Dear colleague,

Two reflections suffice to show how Fourier autoindexing finds a lattice vector, how position errors damp the signal, and when a wrong beam centre shifts your indices by one. I solve this case in closed form, compare it with the statement for $N$ reflections, and then put in numbers.

\paragraph{Conventions.}
Reciprocal vectors carry no factor $2\pi$, so $\mathbf H\cdot\mathbf t$ is an integer for every reciprocal node $\mathbf H$ and every direct lattice vector $\mathbf t$. I write your measured scattering vectors as
\begin{equation}
\mathbf s_j=\mathbf H_j+\mathbf e+\boldsymbol\delta_j ,\qquad j=1,\dots,N .
\end{equation}
The origin shift $\mathbf e$ is common to all reflections. The Cartesian components of the errors $\boldsymbol\delta_j$ are independent Gaussian variables of mean zero and variance $\sigma^2$, and angle brackets denote the average over them. A trial vector $\mathbf t$ of length $t$ is scored by
\begin{equation}
F(\mathbf t)=\sum_{j=1}^{N}\exp(2\pi i\,\mathbf s_j\cdot\mathbf t).
\end{equation}
For a Gaussian variable $\xi$ of mean zero and variance $v$, completing the square gives
\begin{equation}
\langle e^{ik\xi}\rangle=e^{-k^2v/2}. \label{eq:gauss}
\end{equation}

\paragraph{Two reflections.}
One reflection gives $|F|=1$ for every $\mathbf t$ and reveals no period, so $N=2$ is the smallest model. Let the shortest lattice vector along $x$ have length $a$, and take two reflections with indices $h=1$ and $h=2$ along it. For trial vectors along $x$ the score depends on the $x$ components $s_h=h/a+e+\delta_h$. With $\bar\delta=(\delta_1+\delta_2)/2$ and $\eta=\delta_2-\delta_1$, extracting the mean phase gives
\begin{equation}
F(t)=2\exp\!\Big[2\pi i\Big(\frac{3}{2a}+e+\bar\delta\Big)t\Big]
\cos\!\Big[\pi\Big(\frac1a+\eta\Big)t\Big]. \label{eq:two}
\end{equation}
Without noise, $|F|=2|\cos(\pi t/a)|$ reaches its maximum of 2 at $t=na$, with $n$ an integer, and I take $n\ge1$ below. The maxima thus mark the lattice vectors. The shift $e$ appears in the phase factor and leaves $|F|$ unchanged, with or without noise.

The variables $\bar\delta$ and $\eta$ are jointly Gaussian and uncorrelated, hence independent, with variances $\sigma^2/2$ and $2\sigma^2$. By Eq.~\eqref{eq:gauss}, averaging the phase factor supplies $\exp(-\pi^2\sigma^2t^2)$, and averaging the cosine supplies the same factor again. Therefore
\begin{equation}
\langle F(t)\rangle=2W(t)\,e^{2\pi i et}\,e^{3\pi i t/a}\cos\frac{\pi t}{a},
\qquad W(t)=e^{-2\pi^2\sigma^2t^2}. \label{eq:mean2}
\end{equation}
At $t=na$ the last two factors each equal $(-1)^n$, which leaves height $2W$ and phase $2\pi et$. Averaging $|F|^2=2+2\cos[2\pi(1/a+\eta)t]$ in the same way gives
\begin{equation}
\langle|F(t)|^2\rangle=2+2W^2\cos\frac{2\pi t}{a}. \label{eq:second2}
\end{equation}

The damping describes the average at fixed $t$: by Eq.~\eqref{eq:two}, a single data set still reaches $|F|=2$, at the displaced positions $t=n/(1/a+\eta)$. The falling envelope also displaces the maxima of the average. With $u=t/a$, the function $\ln|\langle F\rangle|$ is concave between the zeros at $u=n\pm\frac12$, so it has one maximum there, at the root $u_n$ of
\begin{equation}
\tan\pi u=-4\pi\sigma^2a^2u . \label{eq:peak}
\end{equation}
To first order in $\sigma^2a^2$ at fixed $n$, this is $u_n=n(1-4\sigma^2a^2)$, on the short side of the lattice vector.

\paragraph{Any number of reflections.}
Without noise, $|F|=N$ requires all $N$ phases to agree, which means that every $(\mathbf H_j-\mathbf H_k)\cdot\mathbf t$ is an integer. Each lattice vector meets this condition. Conversely, if the differences $\mathbf H_j-\mathbf H_k$ generate the reciprocal lattice, a vector that meets it is a direct lattice vector. This is the projection criterion. Our two indices differ by one, which is its counterpart along a single axis.

With noise, the projection $\boldsymbol\delta_j\cdot\mathbf t$ has variance $\sigma^2t^2$, so each term of $F$ acquires the factor $W$ on averaging. At a lattice vector,
\begin{equation}
\langle F(\mathbf t)\rangle=N\,e^{-2\pi^2\sigma^2t^2}\,e^{2\pi i\,\mathbf e\cdot\mathbf t}. \label{eq:general}
\end{equation}
In $|F|^2$ the $N$ diagonal terms equal one, and each of the $N(N-1)$ others averages to $W^2$. Hence
\begin{equation}
\langle|F|^2\rangle=N+N(N-1)W^2,\qquad
\langle|F-\langle F\rangle|^2\rangle=N(1-W^2). \label{eq:var}
\end{equation}
For $N=2$ these results reproduce Eqs.~\eqref{eq:mean2} and \eqref{eq:second2} at $t=na$. Additional reflections change neither the damping factor nor the phase, but they raise the ratio of the height $|\langle F\rangle|=NW$ to the root-mean-square deviation $\sqrt{N(1-W^2)}$ of the complex score $F$ from its mean. The two are equal when $N^2W^2=N(1-W^2)$, that is, at the length
\begin{equation}
t_*=\frac{\sqrt{\ln(N+1)}}{2\pi\sigma}. \label{eq:reach}
\end{equation}
Halving $\sigma$ doubles this reach, whereas it grows with $N$ as the square root of a logarithm.

How many lattice vectors stand out from the noise with only two reflections? The plot shows $|\langle F(t)\rangle|$ from Eq.~\eqref{eq:mean2}, its envelope $2W$ and the root-mean-square deviation $\sqrt{2(1-W^2)}$ against $t/a$, for an assumed $\sigma a=0.040$. The maxima near $t=na$ fall while the deviation rises towards $\sqrt2$, and the envelope crosses it at $t_*=4.17\,a$, so only the first four lattice vectors have a height above the deviation.

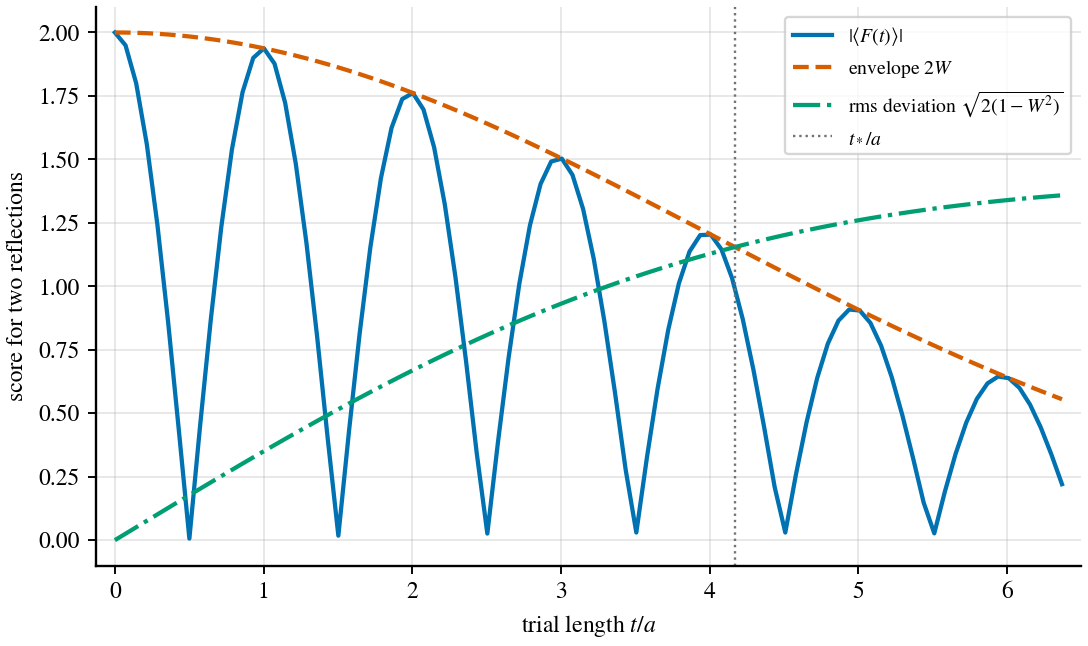

\paragraph{Misindexing.}
Assign to each reflection the integer nearest to $\mathbf s_j\cdot\mathbf t$, with $\mathbf t$ a lattice vector. Since $\mathbf H_j\cdot\mathbf t$ is an integer, the index error is the integer nearest to $(\mathbf e+\boldsymbol\delta_j)\cdot\mathbf t$. Without noise, all indices are right for $|\mathbf e\cdot\mathbf t|<\frac12$, and all are wrong by one for $\frac12<|\mathbf e\cdot\mathbf t|<\frac32$. The phase of $F$ at this $\mathbf t$ cannot distinguish these cases, because it fixes $\mathbf e\cdot\mathbf t$ modulo one. With noise, the two Gaussian tails outside the interval from $-\frac12$ to $\frac12$ give the probability of a wrong index for each reflection:
\begin{equation}
P=\frac12\,\mathrm{erfc}\,\frac{\frac12-\mathbf e\cdot\mathbf t}{\sqrt2\,\sigma t}
+\frac12\,\mathrm{erfc}\,\frac{\frac12+\mathbf e\cdot\mathbf t}{\sqrt2\,\sigma t}. \label{eq:prob}
\end{equation}

\paragraph{The beam centre.}
Let the beam, of wavelength $\lambda$, run along $z$ and meet a flat detector at normal incidence a distance $D$ from the crystal. Assume that both spots lie on the detector's $x$ axis, at distances $X$ from the true beam centre. The scattering vector is the difference of two wavevectors of length $1/\lambda$, so with the scattering angle $2\theta$,
\begin{equation}
s_x=\frac{X}{\lambda\sqrt{X^2+D^2}},\qquad
\frac{ds_x}{dX}=\frac{\cos^3 2\theta}{\lambda D}. \label{eq:map}
\end{equation}
A wrong centre adds a common error $\Delta$ to each $X$. For $|X|,|\Delta|\ll D$ it produces the common shift $e=\Delta/(\lambda D)$. For $\mathbf t$ along this shift, the condition $|et|=\frac12$ places the onset of misindexing at
\begin{equation}
|\Delta|=\Delta_0=\frac{\lambda D}{2t}. \label{eq:onset}
\end{equation}

In the two-reflection model we can drop the small-angle premise. Inverting Eq.~\eqref{eq:map} puts a spot with $s_x=q/a$ at
\begin{equation}
X(q)=\frac{D\kappa q}{\sqrt{1-\kappa^2q^2}},\qquad \kappa=\frac{\lambda}{a},\quad |\kappa q|<1 .
\end{equation}
For $t=na$, the noise-free index of reflection $h$ changes when $q$ reaches $h\pm1/(2n)$. The thresholds for positive and negative $\Delta$ are therefore
\begin{equation}
\Delta_h^{\pm}=\Big|X\Big(h\pm\frac{1}{2n}\Big)-X(h)\Big|. \label{eq:full}
\end{equation}
Because $dX/dq=D\kappa(1-\kappa^2q^2)^{-3/2}\ge D\kappa$, each is at least $\Delta_0$, and $\Delta_h^\pm/\Delta_0$ tends to one as $\kappa\to0$.

\paragraph{Numbers.}
Take $D=50$~mm, X-rays with $\lambda=0.7$~\AA, and a centre error $\Delta=1.0$~mm. For the sample I take a model silicide crystal with an assumed period $a=8$~\AA\ and an assumed position error $\sigma=0.005$~\AA$^{-1}$, so the results belong to this model. The table uses the common shift $e=0.0286$~\AA$^{-1}$ and evaluates the height, the root-mean-square deviation of the complex score from its mean, $et$, $P$ and $\Delta_0$ at $t=na$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $2W$ & $\sqrt{2(1-W^2)}$ & $u_n$ & $et$ & $P$ & $\Delta_0$ (mm)\\
\hline
1 & 1.938 & 0.350 & 0.994 & 0.229 & 0 & 2.19\\
2 & 1.763 & 0.668 & 1.987 & 0.457 & 0.296 & 1.09\\
3 & 1.505 & 0.931 & 2.981 & 0.686 & 0.939 & 0.73\\
4 & 1.207 & 1.128 & 3.975 & 0.914 & 0.995 & 0.55\\
\hline
\end{tabular}
\end{center}

In all four rows the height exceeds this deviation. Equation~\eqref{eq:reach} gives $t_*=33.4$~\AA\ for two reflections and $68.4$~\AA\ for $N=100$.

At $n=2$ the shift is below threshold, and the wrong indices counted by $P$ need the noise to occur. At $n=3$ it is above threshold. There the noise-free phase, taken between $-\pi$ and $\pi$, suggests $et=-0.314$ instead of $0.686$. If you subtract this apparent shift, both projections become integers, yet both are too large by one.

For $t=a$, Eq.~\eqref{eq:full} gives $\Delta_1^+=2.23$~mm, $\Delta_2^+=2.32$~mm, $\Delta_1^-=2.20$~mm and $\Delta_2^-=2.27$~mm, against $\Delta_0=2.19$~mm. At finite angles the two spots receive different shifts, so the centre error also affects the modulus: inserting $X(h)+\Delta$ in Eq.~\eqref{eq:map} gives a noise-free $|F(a)|=1.9993$ instead of 2. In this geometry, and without noise, a centre error below $\lambda D/(2t)$ for the longest vector you index with keeps both reflections correctly indexed.

With best regards